Two stacked panels share a horizontal axis: the glancing angle of copper Kα₁ X-rays on silicon, from 0 to 6 mrad. A dotted vertical line marks the critical angle, near 3.9 mrad.

In the upper panel, field intensity is summed over depth. The solid blue curve, for the top 5 nm, climbs from zero to a peak of 15 nm just before the dotted line, then sinks towards 6 nm. The dashed salmon curve, for everything deeper, starts lower, crosses blue near 3.5 mrad and shoots out of the frame.

In the lower panel, on a logarithmic scale, a green curve gives the depth above which half the intensity lies. It is almost flat from 2.2 nm, then rises steeply around the critical angle. Dashed horizontals mark 1, 5 and 20 nm.

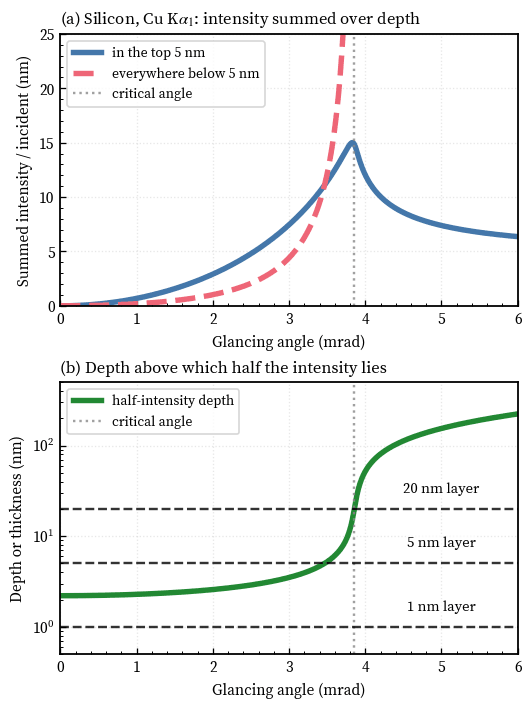

To probe the top 5 nm, avoid the blue peak, where deeper silicon dominates. At 3 mrad the sums are about 7.5 and 4.4 nm, so the top holds $7.5/11.9\approx63\%$. For the top 20 nm, green's crossing with the highest dashed line sets the upper limit; its steepness there demands a well-collimated beam. For 1 nm, no angle gives half.

These settings assume flat, oxide-free silicon and ignore how the signal escapes to a detector.